Optimum absorption of a halogenated scission resist

A chain-scission resist becomes soluble when absorbed radiation cuts its polymer chains into sufficiently short fragments. Consider a model chloroacrylate copolymer film, 40 nm thick, exposed to extreme ultraviolet (EUV) light from above. Its halogen content is the means of adjusting its absorption. How strongly should the film absorb if the bottom is to reach a prescribed fragment mass with the least incident energy?

Cover the text below each "Predict" prompt until you have written an answer.

1. The result and its conventions

The symbols are:

d   film thickness; depth z runs from 0 at the top to d at the bottom
α   linear absorption coefficient, defined with natural logarithms
E   incident energy per area, all of which enters the film
ρ   mass density of the polymer
M₀  number-average molar mass before exposure
Mf  number-average molar mass required at the bottom, with Mf < M₀
Gs  amount of chain scissions per absorbed energy, in mol/J

A number-average molar mass is the total mass divided by the total amount of molecules. The letter e denotes the base of natural logarithms.

The required incident energy is

E = ρ (1/Mf − 1/M₀) exp(αd) / (Gs α).

With d, ρ, Gs, M₀ and Mf held fixed, E is least at

αd = 1.

The least value is

Emin = e ρ d (1/Mf − 1/M₀) / Gs.

Both routes use these premises:

• Light crosses the film once, at normal incidence, with no reflection at either face.
• The film is uniform before exposure, and exposure leaves α and ρ unchanged.
• Scissions occur at the depth where the energy is absorbed, in an amount Gs times that energy.
• The polymer is linear. Each scission cuts one intact backbone link, and no links form.
• The absorbed energy density is treated as uniform over the space occupied by one chain.

Predict: if α is made very small, does E become small or large? What if α is made very large?

E grows without bound in both cases. For small α, the factor 1/α diverges because the bottom absorbs little of the light reaching it. For large α, exp(αd)/α diverges because little light reaches the bottom. A minimum therefore lies between the two extremes. The routes below locate it and establish the energy formula.

2. Route one: a differential balance and a count of molecules

Step 1. Follow the light.

Let Φ(z) be the energy per area that passes depth z during the whole exposure. A thin slice of thickness dz absorbs the fraction α dz of the energy entering it, so

dΦ/dz = −αΦ, with Φ(0) = E.

Multiplication by exp(αz) turns this equation into

d[Φ exp(αz)]/dz = 0.

The bracket is constant and equals E at the top. Hence

Φ(z) = E exp(−αz).

Predict: which quantity cuts chains at the bottom, the energy Φ(d) that arrives there or the energy absorbed there per volume?

The absorbed energy does. Its density is the loss of Φ per depth:

w(z) = −dΦ/dz = αE exp(−αz).

Integration of w from 0 to d gives E[1 − exp(−αd)], which is the incident energy minus the transmitted energy. The balance closes.

Step 2. Count the molecules.

Before exposure, a unit volume contains mass ρ and therefore the amount ρ/M₀ of molecules.

Predict: when one link of a linear molecule is cut, by how much does the number of molecules rise?

It rises by one, wherever along the chain the cut falls. A later cut in one of the fragments again adds one. The amount of scissions per volume is Gs w, so the amount of molecules per volume after exposure is

ρ/M₀ + Gs w.

The mass per volume is still ρ. If M(z) is the number-average molar mass at depth z, then

ρ/M(z) = ρ/M₀ + Gs αE exp(−αz).

The last term falls with depth, so M(z) rises with depth. When the bottom has reached Mf, every higher level has a number-average mass below Mf. This is why the requirement is placed at the bottom.

Step 3. Solve for the energy.

Set z = d and M(d) = Mf:

Gs αE exp(−αd) = ρ (1/Mf − 1/M₀).

Division by Gs α exp(−αd) gives

E = ρ (1/Mf − 1/M₀) exp(αd) / (Gs α).

Step 4. Find the minimum.

Collect the fixed quantities by defining

x = αd,
wf = ρ (1/Mf − 1/M₀) / Gs,
K = wf d.

Here wf is the energy density that the bottom must absorb. K is the energy per area that the film would absorb if it had this density at every depth. Since 1/α = d/x,

E = K exp(x)/x.

Predict: write the derivative with respect to x and read its sign on each side of the point where it vanishes.

The quotient rule gives

dE/dx = K exp(x) (x − 1)/x².

K, exp(x) and x² are positive. The derivative is negative for 0 < x < 1, zero at x = 1 and positive for x > 1. E thus falls up to x = 1 and rises beyond it. The point x = 1 is the sole minimum over all positive x, and insertion gives Emin = eK.

Step 4 is illustrated by the plot of E/K = exp(x)/x against x = αd, with d, ρ, Gs, M₀ and Mf, and hence K, held fixed. The curve falls to its lowest point at x = 1, where it touches the level E = eK, and rises beyond it.

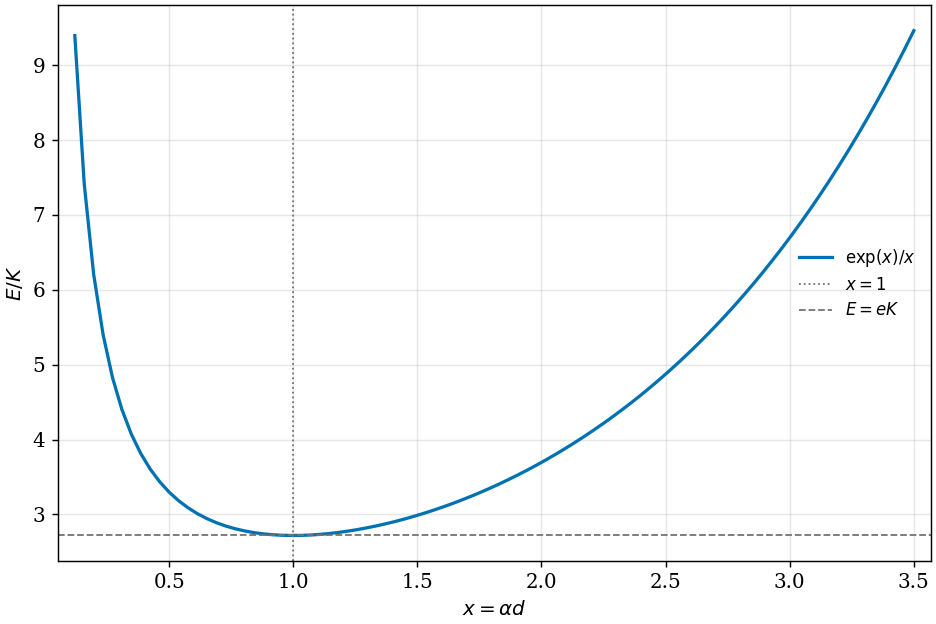

This completes the first route.

3. Route two: surviving strands and a stack of layers

This route begins with the chains, using probabilities in place of a count of molecules. It then divides the film into finite layers and finds the optimum from an inequality, without differentiation.

Step 1. Describe the uncut chains.

Assume that the initial chain lengths follow an exponential distribution. The number fraction of chains with molar mass greater than M is then

exp(−M/M₀).

Molar mass is treated as a continuous coordinate along the backbone. If a chain is known to reach the coordinate L, the probability that it extends by at least another M is

exp[−(L + M)/M₀] / exp(−L/M₀) = exp(−M/M₀).

The answer does not depend on L.

Step 2. Add the cuts.

Let s be the amount of cuts per mass of polymer. A strand of molar mass M then carries sM cuts on average. Assume that cuts fall independently and with uniform probability along the backbone, so that their number in a strand follows a Poisson distribution. The probability of no cut in the strand is exp(−sM).

Predict: start at the beginning of any fragment and walk along it. What is the probability that the fragment extends beyond M?

The walk must meet neither an original chain end nor a cut. The two conditions are independent, so the probability is

P(M) = exp(−M/M₀) exp(−sM).

This holds for a fragment that begins at an original end. It also holds for one that begins at a cut, because Step 1 showed that the distance already covered does not matter.

The mean of a non-negative quantity is the integral of the probability that it exceeds M. The mean fragment mass is therefore

∫₀^∞ exp[−(1/M₀ + s)M] dM = 1/(1/M₀ + s).

Setting this mean equal to Mf gives

s = 1/Mf − 1/M₀.

A unit volume has mass ρ and needs the amount ρs of scissions. The required absorbed energy density at the bottom is thus

wf = ρs/Gs = ρ (1/Mf − 1/M₀)/Gs.

Step 3. Divide the film into layers.

Cut the film in thought into N equal layers, with N at least 2. Since the layers are identical, each absorbs the same fraction a of the energy that enters it and passes on the fraction 1 − a.

Predict: what fraction of E is absorbed in the bottom layer?

The light must pass N − 1 layers and then be absorbed in the last. The fraction is a(1 − a)^(N−1). The bottom layer has thickness d/N, so its mean absorbed energy density is

w_N = (E/d) N a (1 − a)^(N−1).

The complete stack transmits (1 − a)^N. Define x = αd as minus the natural logarithm of this transmission. Then

1 − a = exp(−x/N), and a = 1 − exp(−x/N).

Now let N grow at fixed x. The product N[1 − exp(−x/N)] tends to x, and exp[−x(N − 1)/N] tends to exp(−x). The bottom layer shrinks to the bottom of the film, where the energy density becomes

w(d) = (E/d) x exp(−x).

Equating w(d) to wf yields

E = wf d exp(x)/x = ρ (1/Mf − 1/M₀) exp(αd)/(Gs α).

The energy formula has been recovered without a differential equation for the light.

Step 4. Bound the absorption in the bottom layer.

For non-negative numbers, the geometric mean does not exceed the arithmetic mean, and the two are equal when all the numbers are equal. Apply this theorem to N numbers: one equal to (N − 1)a, and N − 1 equal to 1 − a.

Predict: what is their sum, and why was the first number given the factor N − 1?

The sum is (N − 1)a + (N − 1)(1 − a) = N − 1. The factor makes the sum independent of a. The arithmetic mean is 1 − 1/N, so

(N − 1)a(1 − a)^(N−1) ≤ (1 − 1/N)^N.

Multiplication by N/(N − 1) gives

N a (1 − a)^(N−1) ≤ (1 − 1/N)^(N−1).

Equality requires (N − 1)a = 1 − a, which means a = 1/N. For a stack of 8 layers, the best layer absorbs one eighth of what enters it.

As N grows, the right side tends to 1/e. With x fixed, the left side tends to x exp(−x), as found in Step 3. Therefore

x exp(−x) ≤ 1/e for every positive x.

Since E = K exp(x)/x with K = wf d, this says E ≥ eK. Direct insertion of x = 1 gives E = eK, so the bound is reached there.

Step 5. Show that no other x reaches the bound.

A strict inequality can become an equality in a limit, so uniqueness needs its own argument. Write f(x) = x exp(−x), and suppose that some x ≠ 1 also gives f(x) = 1/e.

Predict: which value between x and 1 might expose a contradiction?

Take their midpoint y = (1 + x)/2. The two-number form of the same theorem gives y > √x, because x and 1 differ. Hence

f(y) = y exp(−y) > √x exp[−(1 + x)/2] = √[f(x) f(1)] = 1/e.

This violates the bound just proved. The supposed second optimum does not exist, and αd = 1 is the sole minimum of E.

This completes the second route.

4. What each route assumes

Both routes rest on the premises listed in Section 1. They also hold Gs, ρ, d, M₀ and Mf fixed while α varies. Their additional assumptions differ.

Route one

• Absorption in a thin slice is proportional to the slice thickness and to the energy entering it.
• The number of molecules rises by one at each scission.
• No particular initial distribution of chain lengths is needed; its number average suffices.
• The cuts need not be placed at random along the chains.
• The minimum is found from the sign of a derivative.

Route two

• Layers of equal thickness absorb equal fractions of the energy entering them.
• The initial chain lengths are exponentially distributed.
• Cuts are independent and uniformly likely along the backbone.
• Molar mass is a continuous coordinate.
• The minimum follows from the inequality of the means.

Predict: what does the second route provide in return for its stronger assumptions about the chains?

It provides the full distribution of fragment lengths. At the bottom, the number fraction of fragments heavier than M is exp(−M/Mf). The first route supplies the average alone.

5. Numbers for the model film

The thickness is 40 nm. The other parameters are assumed, and the resulting energies belong to the model:

density                            ρ = 1.4 g/cm³
initial number-average molar mass  M₀ = 50 kg/mol
required mass at the bottom        Mf = 5 kg/mol
scission yield                     0.03 scissions per eV
initial absorption coefficient     α₁ = 0.008 nm⁻¹

Division of the yield per eV by the Avogadro constant, followed by conversion of eV to J, gives Gs = 3.11 × 10⁻⁷ mol/J. The bottom must absorb

wf = 810 J/cm³.

This energy density produces M₀/Mf − 1 = 9 cuts per original chain on average.

For the initial absorption coefficient, α₁d = 0.320. The required incident energy is

E₁ = wf exp(α₁d)/α₁ = 14.0 mJ/cm².

Predict: should the halogen content be changed so that α rises or falls?

It should be changed so that α rises, because α₁d is below 1. The optimum coefficient is 1/d = 0.0250 nm⁻¹, and the required energy becomes

Emin = e wf d = 8.81 mJ/cm².

The initial film needs 1.58 times this energy.

At the optimum, the film absorbs the fraction 1 − 1/e = 0.632 of the incident energy. The absorbed energy density at the top is e times that at the bottom. The number-average mass at the top therefore follows from

1/Mtop = 1/M₀ + e(1/Mf − 1/M₀),

which gives Mtop = 1.96 kg/mol. Least incident energy does not mean uniform fragmentation through the film.

6. The cost of missing the optimum

Division of E = K exp(x)/x by Emin = eK removes every chain parameter:

E/Emin = exp(αd − 1)/(αd).

αd     E/Emin
1/4    1.89
1/2    1.21
1      1
2      1.36
4      5.02

Predict: is it cheaper to miss the optimum by a factor r on the transparent side or on the absorbing side?

For r > 1, compare αd = r with αd = 1/r. The ratio of the two energies is

exp(r − 1/r)/r².

Its logarithm is r − 1/r − 2 ln r. This vanishes at r = 1 and has the derivative

1 + 1/r² − 2/r = (1 − 1/r)²,

which is positive for r > 1. The logarithm is therefore positive, and the absorbing film needs more energy. For equal factors of error, the transparent side is cheaper.

7. From absorption to halogen content

Let c be the number of halogen atoms per volume. Assume that each contributes an absorption cross-section σ to a halogen-free background α_b:

α = α_b + σc.

If α_b is below 1/d, the optimum content is

c = (1/d − α_b)/σ.

Predict: what is the best content if α_b is already at or above 1/d?

It is c = 0. Every addition would move αd further above 1, where E rises. These statements keep Gs and ρ fixed as c changes.

8. Problems with solutions

Problem A. The film is at its optimum, and its thickness is then doubled. Mf is again required at the bottom. By what factor does E rise if α is left unchanged, and by what factor if α is adjusted again?

Solution. With unchanged α, E is proportional to exp(αd). The exponent rises from 1 to 2, so E rises by the factor e = 2.72. With α adjusted to the new optimum, Emin is proportional to d, and the factor is 2.

Problem B. Suppose that the halogen also changes the scission yield, so that Gs is proportional to α^k with a constant k > −1. Where does the optimum move?

Solution. At fixed d, the energy is proportional to exp(x)/x^(1+k). Its derivative is proportional to

exp(x) (x − 1 − k)/x^(2+k).

This changes from negative to positive at x = 1 + k, so the optimum is αd = 1 + k. A yield that rises with absorption favours a more strongly absorbing film. For k = 1/2, the optimum is αd = 3/2. For k = 0, the yield is fixed and αd = 1 returns.